# Wobbling in a cone: residual anisotropy and effective correlation time

## The model

**Student:** If a dye in a silica pore keeps rotating, why should its fluorescence anisotropy stop at a plateau?

**Lecturer:** Because its directions are restricted. Take a model oxazine dye in mesoporous silica, with absorption and emission dipoles along one unit vector $\mathbf u$. Measure its angles $\theta,\phi$ from an axis fixed to the pore wall. Let $\mathbf u$ diffuse with constant coefficient $D$ inside the cone $\theta\le\theta_c$, where $0<\theta_c<\pi$, and be reflected at the rim. With $\nabla^2$ the Laplacian on the unit sphere, the transition density obeys

$$\partial_t p=D\nabla^2p,\qquad \partial_\theta p\big|_{\theta_c}=0. \tag{1}$$

Write $z=\cos\theta$, $x=\cos\theta_c$ and $s=\sin\theta_c$. The allowed cap has area $A=2\pi(1-x)$, and $\langle\cdot\rangle$ is the uniform average over it. The reflecting Laplacian has a discrete spectrum with the constant as its single zero mode, so $p$ tends exponentially to $1/A$.

**Student:** But the polariser knows nothing about your cone axis.

**Lecturer:** Let the axes be static and isotropically distributed. A weak, short pulse polarised along $\mathbf e$ excites the equilibrium ensemble with weight $3(\mathbf e\cdot\mathbf u_0)^2=1+2P_2(\mathbf e\cdot\mathbf u_0)$, where $P_2(z)=(3z^2-1)/2$. Assume that excitation leaves the cone unchanged and that the excited state decays at a rate independent of orientation. The anisotropy $r=(I_\parallel-I_\perp)/(I_\parallel+2I_\perp)$ is then the weighted mean of $P_2(\mathbf e\cdot\mathbf u_t)$.

Averaging over axes amounts to averaging over $\mathbf e$. This removes the single $P_2$ and turns the product of two into $P_2(\mathbf u_0\cdot\mathbf u_t)/5$. With $\mathrm E$ the mean over trajectories,

$$\frac{r(t)}{r_0}=C(t)=\mathrm E\,[P_2(\mathbf u_0\cdot\mathbf u_t)],\qquad r_0=\frac25 .$$

We want the plateau $C_\infty=r_\infty/r_0$ and the time $\tau_{\rm eff}$, defined through the area above the plateau:

$$J=D\int_0^\infty[C(t)-C_\infty]\,dt=D\tau_{\rm eff}(1-C_\infty).$$

## First route: azimuthal components

**Student:** Your $P_2$ mixes the two orientations. How do you separate them?

**Lecturer:** By the addition theorem,

$$P_2(\mathbf u\cdot\mathbf u')=P_2(z)P_2(z')+3a_1(z)a_1(z')\cos\psi+\tfrac34a_2(z)a_2(z')\cos2\psi,$$

with $\psi=\phi-\phi'$, $a_1=z\sqrt{1-z^2}$ and $a_2=1-z^2$. At long times the orientations are independent and the cosines average to zero, leaving

$$\frac{r_\infty}{r_0}=S^2,\qquad S=\frac1{1-x}\int_x^1P_2(z)\,dz=\frac{x(1+x)}2. \tag{2}$$

Put $a_0=P_2-S$. Then $C-S^2$ is the sum of the autocorrelations of $a_me^{im\phi}$ for $m=0,1,2$, with weights $k_m=1,3,\tfrac34$.

**Student:** For the area you still need the whole time dependence.

**Lecturer:** Integrate over time first. The mean of $a_me^{im\phi}$ at time $t$, as a function of the starting point, obeys (1), because the operator is self-adjoint. It starts at $a_me^{im\phi}$ and decays to zero. Call $D$ times its time integral $b_m(z)e^{im\phi}$. Then

$$\frac{d}{dz}\left[(1-z^2)\frac{db_m}{dz}\right]-\frac{m^2b_m}{1-z^2}=-a_m,\qquad b_m'(x)=0,$$

with $b_m$ regular at $z=1$, and $J=J_0+J_1+J_2$ with $J_m=k_m\langle a_mb_m\rangle$.

For $m=0$, one integration from the pole gives

$$b_0'=\frac z2-\frac S{1+z}.$$

**Student:** You have no constant left for the wall condition.

**Lecturer:** By (2), this expression already vanishes at $z=x$. Integration by parts therefore has no boundary term:

$$J_0=\langle(1-z^2)b_0'^2\rangle=\tfrac14\langle z^2(1-z^2)\rangle-S\langle z(1-z)\rangle+S^2\left\langle\frac{1-z}{1+z}\right\rangle .$$

For $m=1,2$, the function $a_me^{im\phi}$ is a spherical harmonic of degree two, so $a_m/6$ is a particular solution. The regular homogeneous solution is $\eta^m$, with $\eta=\tan(\theta/2)=\sqrt{(1-z)/(1+z)}$. The wall condition fixes its coefficient:

$$b_1=\frac{a_1-(1+x)(2x^2-1)\eta}{6},\qquad b_2=\frac{a_2-x(1+x)^2\eta^2}{6}.$$

Since $a_1\eta=z(1-z)$ and $a_2\eta^2=(1-z)^2$, five averages suffice. With $\Lambda=\ln[(1+x)/2]+(1-x)/2$, they are

$$\langle z^2(1-z^2)\rangle=\frac{(1-x)(2+4x+6x^2+3x^3)}{15},\qquad \langle z(1-z)\rangle=\frac{(1-x)(1+2x)}6,$$

$$\langle(1-z^2)^2\rangle=\frac{(1-x)^2(8+9x+3x^2)}{15},\qquad \langle(1-z)^2\rangle=\frac{(1-x)^2}3,\qquad \left\langle\frac{1-z}{1+z}\right\rangle=-\frac{2\Lambda}{1-x}.$$

Substitution gives

$$J_0=-\frac{2S^2\Lambda}{1-x}+\frac{(1-x)(2-x-9x^2-7x^3)}{60},$$

$$J_1=\frac{(1-x)^2(9+32x+44x^2+20x^3)}{60},\qquad J_2=\frac{(1-x)^3(8+12x+5x^2)}{120}.$$

Their sum is

$$\boxed{\begin{aligned}D\tau_{\rm eff}(1-S^2)={}&\frac{x^2(1+x)^2}{2(x-1)}\left[\ln\frac{1+x}2+\frac{1-x}2\right]\\&+\frac{(1-x)(6+8x-x^2-12x^3-7x^4)}{24}.\end{aligned}} \tag{3}$$

## Second route: reduction to the rim

**Student:** A slip could hide in any of those polynomials. Can you get both results without splitting into components?

**Lecturer:** Keep $f=P_2(\mathbf u\cdot\mathbf u')$ whole. By symmetry, the tensor $M=\langle\mathbf u\mathbf u^{\mathsf T}\rangle$ is diagonal, with entries $(1-q)/2,\ (1-q)/2,\ q$, where $q=\langle z^2\rangle=(1+x+x^2)/3$. Averaging $f$ over $\mathbf u$ gives

$$\tfrac32\,\mathbf u'\cdot M\mathbf u'-\tfrac12=\frac{3q-1}2\,P_2(z'). \tag{4}$$

A second average gives $C_\infty=[(3q-1)/2]^2$. Since $(3q-1)/2=x(1+x)/2$, we have recovered (2).

For the area, define $G(\mathbf u,\mathbf u')=D\int_0^\infty(p-1/A)\,dt$. It is symmetric, has zero mean and zero normal derivative at the rim, and satisfies $-\nabla^2G=\delta-1/A$. With $d\Omega$ the area element,

$$J=\frac1A\iint G f\,d\Omega\,d\Omega' .$$

**Student:** That is a fourfold integral of an unknown function.

**Lecturer:** Green's second identity moves it to the rim, whose line element is $dl=s\,d\phi$. For any $g$ with $\nabla^2g=-6g$,

$$\int G(\mathbf u,\mathbf u')g(\mathbf u')\,d\Omega'=\frac16\left[g(\mathbf u)-\langle g\rangle-\oint G\,\partial_{\theta'}g\,dl'\right]. \tag{5}$$

The function $f$ meets this condition in each argument and equals 1 at coincidence. Applying (5) and averaging over $\mathbf u$,

$$J=\frac{1-S^2}6-\frac1{6A}\oint dl'\int G\,\partial_{\theta'}f\,d\Omega .$$

Apply (5) again, now to $\partial_{\theta'}f$ as a function of $\mathbf u$, with $\mathbf u'$ taken to the rim. This function vanishes at $\mathbf u=\mathbf u'$, where $f$ is maximal. By (4) its mean is $-3Sxs$, which contributes $-\frac{2\pi s}{6A}\cdot\frac{3Sxs}{6}=-S^2/6$ to $J$. Hence

$$J=\frac{1-2S^2}6+\frac1{6A}\oint\!\oint \frac{GK}{6}\,dl\,dl',\qquad K=\partial_\theta\partial_{\theta'}f. \tag{6}$$

Differentiating with $\mathbf u\cdot\mathbf u'=\cos\theta\cos\theta'+\sin\theta\sin\theta'\cos\psi$ gives, on the rim,

$$K=9s^2x^2+3(2x^2-1)^2\cos\psi+3s^2x^2\cos2\psi .$$

**Student:** You still owe me $G$.

**Lecturer:** The stereographic coordinate $\zeta=e^{i\phi}\tan(\theta/2)/\tan(\theta_c/2)$ maps the cap conformally onto the unit disc, preserving harmonic functions and fluxes. For a source at the rim point $\zeta'$,

$$G=-\frac1\pi\ln|\zeta-\zeta'|-\frac1A\ln\frac{1+z}{1+x}+G_0 .$$

**Student:** A point source in two dimensions has $1/(2\pi)$ in front.

**Lecturer:** On the rim its unit flux passes through a half circle, so the coefficient doubles. The second term has Laplacian $1/A$, as required. Away from the source, the two terms have rim derivatives $\partial_\theta$ equal to $-1/(2\pi s)$ and $+1/(2\pi s)$, which cancel.

Now use the series

$$-\ln|\zeta-\zeta'|=\sum_{n\ge1}\frac{|\zeta|^n\cos n\psi}{n}.$$

Its azimuthal mean vanishes, so $\langle G\rangle=0$ requires

$$G_0=\frac1A\left\langle\ln\frac{1+z}{1+x}\right\rangle=-\frac{\Lambda}{\pi(1-x)^2}.$$

On the rim, $G=G_0+\pi^{-1}\sum_n\cos(n\psi)/n$, and orthogonality of the cosines gives

$$\oint\!\oint GK\,dl\,dl'=2\pi s^2\left[18\pi G_0s^2x^2+3(2x^2-1)^2+\tfrac32s^2x^2\right].$$

With $s^2=1-x^2$, equation (6) becomes

$$J=-\frac{2S^2\Lambda}{1-x}+\frac{1-2S^2}6+\frac{(1+x)(2-7x^2+7x^4)}{24}.$$

The last two terms add to $(6+2x-9x^2-11x^3+5x^4+7x^5)/24$, which is the polynomial of (3) multiplied out. The first term is the logarithmic term of (3).

## Limits and a worked case

**Student:** That denominator $x-1$ looks dangerous for a narrow cone.

**Lecturer:** Put $\epsilon=1-x$, so that $\Lambda=-\epsilon^2/8-\epsilon^3/24+\dots$ and $S^2=1-3\epsilon+\dots$. Through second order, the logarithmic term of (3) is $\epsilon/4-2\epsilon^2/3$ and the polynomial is $-\epsilon/4+29\epsilon^2/12$. Thus $J\simeq7\epsilon^2/4$, and with $\epsilon\simeq\theta_c^2/2$,

$$D\tau_{\rm eff}\simeq\frac{7\theta_c^2}{24}\qquad(\theta_c\to0).$$

For the hemisphere, (3) gives $D\tau_{\rm eff}=1/4$. For $\theta_c\to\pi$ it gives $1/6$, the value for free rotation. In both cases the plateau vanishes.

**Student:** So the anisotropy relaxes as one exponential with time $\tau_{\rm eff}$?

**Lecturer:** That does not follow from an area. As $t\to0$, the fraction of dipoles that have met the rim tends to zero and the mean squared angular step is $4Dt$, so $C\simeq1-6Dt$. One exponential with this slope would have $D\tau=(1-S^2)/6$. For a narrow cone that is $\theta_c^2/4$, which differs from $7\theta_c^2/24$.

As the half-angle $\theta_c$ grows, $D\tau_{\rm eff}$ from (3), plotted here on a logarithmic scale, follows $7\theta_c^2/24$ at first, then drops below it, peaks a little before the hemisphere and falls to the free value $1/6$. The time $(1-S^2)/6$ taken from the initial slope stays below the full result and meets it only as $\theta_c\to\pi$.

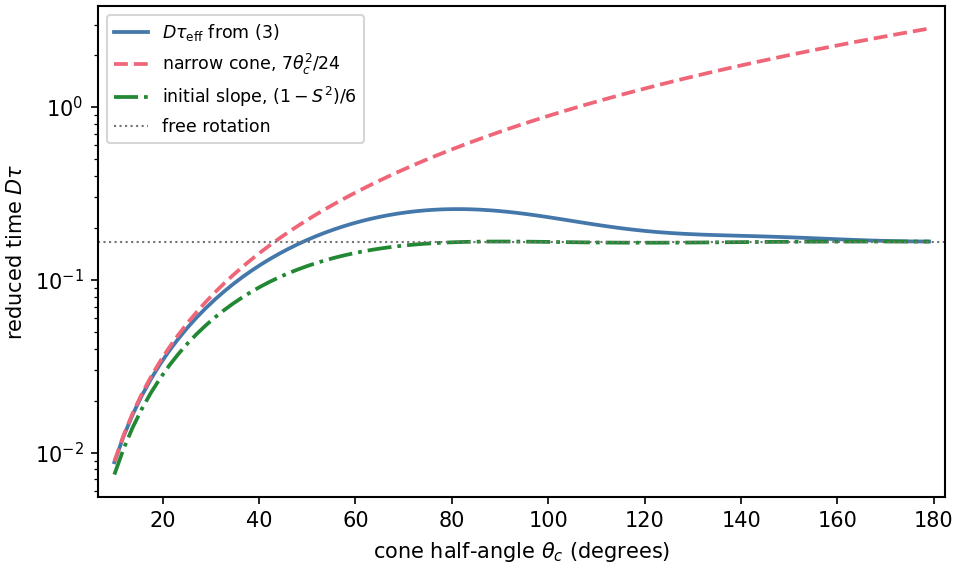

**Student:** Suppose made-up readings for our model dye give $r_\infty/r_0$ = 0.64 and $\tau_{\rm eff}$ = 0.5 ns. The plateau hides the sign of $S$.

**Lecturer:** Negative $S$ needs $-1<x<0$, where $|S|\le1/8$. A plateau above $1/64$ therefore fixes $S>0$ and $x=(\sqrt{1+8S}-1)/2$. Here $S$ = 0.800, $x$ = 0.860 and $\theta_c$ = 30.7°. Equation (3) gives $D\tau_{\rm eff}$ = 0.0761, so the model has $D$ = 0.152 ns⁻¹. The narrow-cone formula would give 0.167 ns⁻¹, larger by 9.8%.

## What each route assumes

**Student:** Then which premises does each derivation need?

**Lecturer:** Both need the same physical model: parallel dipoles, static isotropic cone axes, one cone angle and one constant $D$, a reflecting rim with no potential inside it, and excitation and decay that leave the motion unbiased. The plateau uses the uniform equilibrium and the loss of memory, so it is independent of $D$. The area uses equation (1) as well.

The first route needs axial symmetry to decouple the azimuthal components, and regularity at the pole to select their solutions. It rests on the addition theorem and three ordinary differential equations.

The second needs the symmetry of $G$, the relation $\nabla^2f=-6f$ throughout the cap, and conformal invariance in two dimensions, with a circular rim that maps onto the unit circle. It uses neither that decomposition of $f$ nor the functions $b_m$.

**Student:** Does their agreement show that the dye really wobbles in a cone?

**Lecturer:** No. Both start from (1), so their agreement checks the calculation. Any plateau between 0 and 1 and any positive $\tau_{\rm eff}$ can be matched by some $\theta_c$ through (2) and some $D$ through (3). Those two readings therefore do not test the model's premises; for a plateau above $1/64$ they fix its parameters.